DECAY OF A COHERENT SILICON-GERMANIUM SUPERLATTICE

A small composition wave of wavenumber k in a coherent Si/SiGe superlattice decays as exp(−Γt), with

Γ = D k² [1 + (2η²Y + 2κk²)/f''].

The intensity of its first-order X-ray satellite decays as exp(−2Γt). This guide derives both statements twice. At each "Predict" line, cover the text below it and write down your answer before reading on.

CONVENTIONS

c is the atomic fraction of germanium, and z is the growth direction [001]. The composition is c = c₀ + u, where c₀ is the mean and u = A cos kz is the wave. The period is L = 2π/k.

f(c) is the chemical free energy per unit volume of a uniform, stress-free crystal. f'' is its second derivative at c₀, taken as positive.

A composition gradient adds the energy density κ(dc/dz)², with κ ≥ 0 and no factor ½ in front.

η is the stress-free linear strain per unit change of c. Strains are measured from the stress-free crystal of composition c₀, so a layer of composition c₀ + u would by itself take the strain ηu in every direction.

Coherent means that all layers share one in-plane strain E, which stays constant in time. E = 0 describes a superlattice matched to its own mean composition. E = −ηc₀ describes one held to the lattice of pure silicon, if η is constant down to c = 0.

D is the interdiffusion coefficient of the stress-free bulk alloy at composition c₀, for gradients so gentle that the κ term drops out. The strain and gradient effects are therefore not already contained in D.

ROUTE A: STRESS, POTENTIAL AND FIELD EQUATION

Step A1. Find the stress.

The in-plane elastic strain of a layer is what remains of E after the stress-free strain is taken off:

e = E − ηu.

Call the elastic strain along z e_z. For a cubic crystal with its axes along the layers, Hooke's law reads

σ_xx = σ_yy = (C₁₁ + C₁₂)e + C₁₂e_z,
σ_zz = C₁₁e_z + 2C₁₂e.

Predict: what is σ_zz inside the stack, if its top surface is free?

Mechanical equilibrium requires dσ_zz/dz = 0, and σ_zz vanishes at the free surface. Hence σ_zz = 0 in every layer, which gives e_z = −2C₁₂e/C₁₁. Inserting this in the first line,

σ_xx = σ_yy = Ye, with Y = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

Y is the biaxial modulus of a (001) layer.

Step A2. Find what stress adds to the diffusion potential.

The diffusion potential μ is the free energy gained per unit volume and per unit increase of c. The displacements are in equilibrium, so a small change in them costs no energy to first order. The elastic part of μ may therefore be taken at fixed total strain.

At fixed total strain, raising c by dc lowers each of the three normal elastic strains by η dc. With stiffness constants that do not depend on c, the elastic energy density changes by

dw = −η(σ_xx + σ_yy + σ_zz) dc = −2ηYe dc.

With e = E − ηu, the elastic part of the potential is

μ_el = 2η²Yu − 2ηYE.

Predict: does the choice of substrate, which enters through E, change the decay rate?

It does not, within these premises. The term with E is the same at every z, and a flux responds to the gradient of μ. The term 2η²Yu does vary, and it has the sign of u: germanium-rich regions have a raised potential.

Step A3. Add the gradient energy.

Change c by a small periodic function δc. The gradient energy over one period changes by

∫ 2κ (dc/dz)(dδc/dz) dz = −∫ 2κ (d²c/dz²) δc dz.

The boundary terms of this integration by parts cancel because the profile is periodic. The full potential is thus

μ = f'(c) + 2η²Yu − 2ηYE − 2κ d²u/dz².

Step A4. Set up the kinetics.

Let J be the germanium flux divided by the number of lattice sites per volume. With site conservation and a linear law,

J = −M ∂μ/∂z,  ∂c/∂t = −∂J/∂z.

In the stress-free bulk with gentle gradients, μ = f'(c), so J = −Mf'' ∂c/∂z. Comparison with Fick's law gives D = Mf''.

Predict: the potential contains a second derivative, and the two kinetic laws add two more. Which power of k will the gradient energy bring to the rate?

To first order in u, f'(c) = f'(c₀) + f''u, and M takes its value at c₀. The field equation becomes

∂u/∂t = M(f'' + 2η²Y) ∂²u/∂z² − 2Mκ ∂⁴u/∂z⁴.

For u = A(t) cos kz, the second derivative gives −k²u and the fourth gives +k⁴u. Both terms reduce the wave:

dA/dt = −Mk²(f'' + 2η²Y + 2κk²) A.

The gradient energy enters with k⁴. Replacing M by D/f'' gives

Γ = D k² [1 + (2η²Y + 2κk²)/f''].

Step A5. Turn the amplitude into a satellite intensity.

Let one period hold N lattice planes, with N at least 3. Plane n has the modulation phase θ = 2πn/N. Its scattering amplitude is p₀ + p₁A cos θ.

The planes are also displaced. The total strain along z is ηu + e_z, and its varying part is η(1 + 2C₁₂/C₁₁)u. Integrating over z gives the displacement bA sin θ, with b = η(1 + 2C₁₂/C₁₁)/k. The constant part of the strain sets the mean plane spacing.

Consider single (kinematic) scattering with momentum transfer Q along z. At the first satellite above a main reflection, the phase from one plane to the next advances by 2π/N, apart from a multiple of 2π. To first order in A, the scattered amplitude per plane is the mean over θ of

[p₀ + p₁A cos θ + iQp₀bA sin θ] exp(iθ).

Predict: which of the three terms average to zero?

The first one does. The mean of cos θ exp(iθ) is ½, and the mean of sin θ exp(iθ) is i/2. The result is

S = (A/2)(p₁ − Qp₀b).

Composition contrast and displacement both contribute in proportion to A. If the bracket is not zero, the intensity |S|² is proportional to A² and decays as exp(−2Γt).

ROUTE B: ENERGY OF THE WAVE AND LEAST DISSIPATION

This route uses neither a local stress balance nor a diffusion potential. It asks how much free energy the whole wave stores and how fast diffusion can dissipate it.

Step B1. Find the elastic energy by minimisation.

For in-plane elastic strain e and normal elastic strain e_z, the energy density of the cubic crystal is

w = (C₁₁ + C₁₂)e² + ½C₁₁e_z² + 2C₁₂e e_z.

Coherence fixes e, while e_z is free to adjust in each layer.

Predict: at which e_z does the energy have its minimum, and what energy is left?

Setting the derivative with respect to e_z to zero gives e_z = −2C₁₂e/C₁₁. What remains is

w = (C₁₁ + C₁₂ − 2C₁₂²/C₁₁)e² = Ye².

The factor is 1 and not ½, because two in-plane directions are strained.

Step B2. Average the energy over a period.

Let the small deviation be a general periodic function with zero mean:

u = Σ [a_m cos(mkz) + b_m sin(mkz)], m = 1, 2, 3, ...

To second order in u, the free energy density is

f(c₀) + f'(c₀)u + ½f''u² + Y(E − ηu)² + κ(du/dz)².

Predict: what happens to the terms linear in u?

They average to zero, since u has zero mean. This removes both f'(c₀) and the cross term between E and ηu. Products of different Fourier terms average to zero as well, while each cos² or sin² averages to ½. The mean free energy density is

F = constant + ¼ Σ G_m (a_m² + b_m²),
G_m = f'' + 2η²Y + 2κ(mk)².

For the single wave a₁ = A, the excess energy is ¼GA², with G = G₁.

Step B3. Let the flux choose itself.

Onsager's variational principle applies to an isothermal system near equilibrium whose dissipation is quadratic in the flux. The actual flux minimises

𝓡 = dF/dt + mean of J²/(2M)

at the given instantaneous state. Write a general periodic flux as

J = J₀ + Σ [j_m sin(mkz) + h_m cos(mkz)].

Site conservation, ∂u/∂t = −∂J/∂z, gives da₁/dt = −kj₁.

Predict: the present state is the pure wave a₁ = A. Which flux coefficients can lower the free energy?

The rate of change of F is ½ Σ G_m (a_m da_m/dt + b_m db_m/dt). With a₁ alone different from zero, this equals ½GA da₁/dt = −½GAk j₁. The other coefficients cost dissipation and release no energy to this order, so the minimum sets them to zero. The wave keeps its shape.

The mean of sin² is ½, so there remains

𝓡 = −½GAk j₁ + j₁²/(4M).

The minimum lies at j₁ = MGAk. Then

dA/dt = −kj₁ = −Mk²GA.

Step B4. Identify D.

Apply the same result to a stress-free bulk crystal, where the elastic term is absent, and let k become small. Then G tends to f'', and the decay rate divided by k² tends to Mf''. Fick's law gives a wave the decay rate Dk², so D = Mf''. Substituting M = D/f'' and the full G,

Γ = D k² [1 + (2η²Y + 2κk²)/f''].

Step B5. Obtain the satellite without a scattering sum.

Predict: how much can be said about the satellite amplitude S(A) if the scattering factors are unknown?

A uniform crystal has no superlattice satellite, so S(0) = 0. If S is a smooth function of A with a non-zero first derivative, S is proportional to A for a small wave. The intensity is then proportional to A², and so is the excess free energy ¼GA². Both decay as exp(−2Γt).

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

– The wave is small, so that terms beyond first order in the kinetics, or second order in the energy, are dropped.
– The wave varies along [001], and c may be treated as a continuous function of z.
– The layers stay coherent, at fixed in-plane strain.
– η, κ and the stiffness constants do not depend on c.
– Lattice sites are conserved, and M has the value of the stress-free bulk alloy at c₀.
– f'' is positive, and temperature is constant and uniform.

Route A further assumes a local linear law between flux and potential gradient. It takes σ_zz = 0 from force balance and a free surface. Its satellite step assumes kinematic scattering, small displacement phases and at least three planes per period.

Route B replaces the local flux law by Onsager's principle with a quadratic dissipation. It replaces force balance by minimum elastic energy. Its satellite step assumes that S(A) is smooth and that its first derivative at A = 0 is not zero.

The routes are independent in method, but not in their energy model: a different gradient energy or a composition-dependent stiffness would have to be put into both.

A WORKED SUPERLATTICE

Take a model Si/SiGe superlattice of period 10 nm at 800 °C, with mean germanium fraction 0.1 and a remaining wave amplitude of 0.01. The model alloy is given the stiffness of silicon, C₁₁ = 165.64 GPa and C₁₂ = 63.94 GPa (compiled values, Oses 2018). These yield Y = 180 GPa.

The other parameters are assumed:

η = 0.04
κ = 10⁻¹¹ J/m
D = 10⁻¹⁹ cm²/s
lattice sites per volume n = 5 × 10²² cm⁻³

The chemical free energy is assumed to be that of an ideal solution,

f = n k_B T [c ln c + (1 − c) ln(1 − c)],

so that f'' = n k_B T/[c₀(1 − c₀)] = 8.23 × 10⁹ J/m³.

Predict: which correction is larger at this period, strain or gradient energy?

The strain term is 2η²Y/f'' = 0.0701. The gradient term is 2κk²/f'' = 9.59 × 10⁻⁴. They would be equal at the period 2π√(κ/(η²Y)) = 1.17 nm. The chosen period is longer, so strain dominates the correction.

The strain term stays level while the gradient term falls as 1/L², so their sum passes from gradient control at short periods to strain control at long ones. The curves show both terms and their sum against the period L, with c₀ = 0.1, a temperature of 800 °C and the other parameters of the model held fixed; the vertical line marks the period at which the two terms are equal.

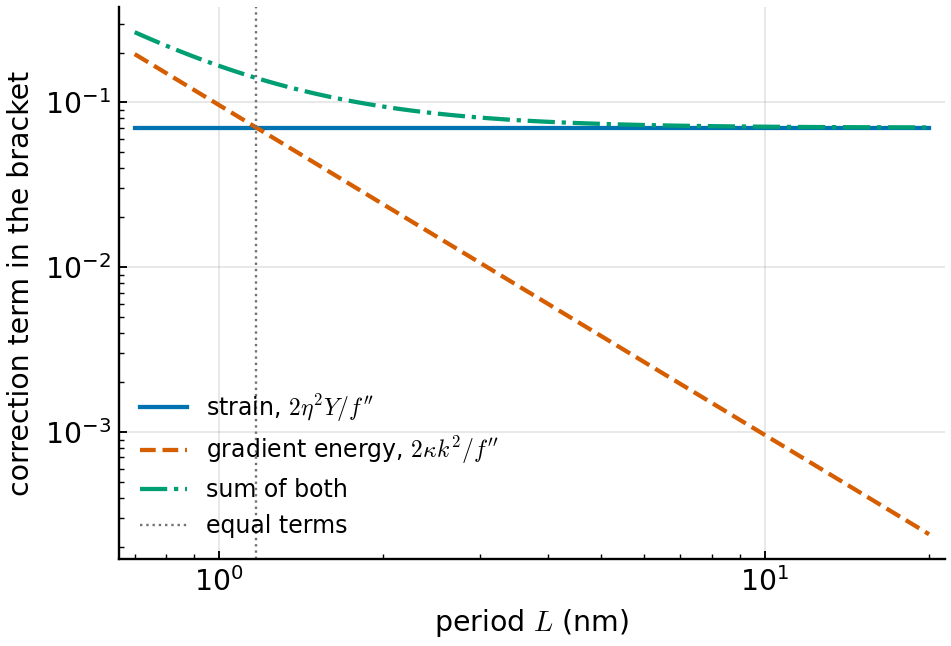

The bracket equals 1.071, and the decay rate is Γ = 4.23 × 10⁻⁶ s⁻¹. The amplitude falls by a factor e in 2.37 × 10⁵ s, and the satellite intensity in 1.18 × 10⁵ s. After an anneal of 100000 s, the fraction 0.655 of the amplitude and the fraction 0.429 of the intensity remain.

Predict: by what factor does Γ grow if the period is halved?

The prefactor k² gives 4. The gradient term inside the bracket also grows fourfold, which brings the factor to 4.011.

The small-wave premise can be checked in this model by keeping the full logarithmic potential, with M constant. For a pure cosine of the stated amplitude, the first harmonic then initially decays faster than the linear formula says, by 0.21 percent.

Finally, the formula shows how to separate the gradient term from the other two terms in the bracket. At fixed c₀ and temperature, Γ/k² plotted against k² is a straight line. Its intercept is D(1 + 2η²Y/f''), and its slope is 2κD/f''. Reading the intercept as D would overestimate the stress-free coefficient of this model by 7.01 percent.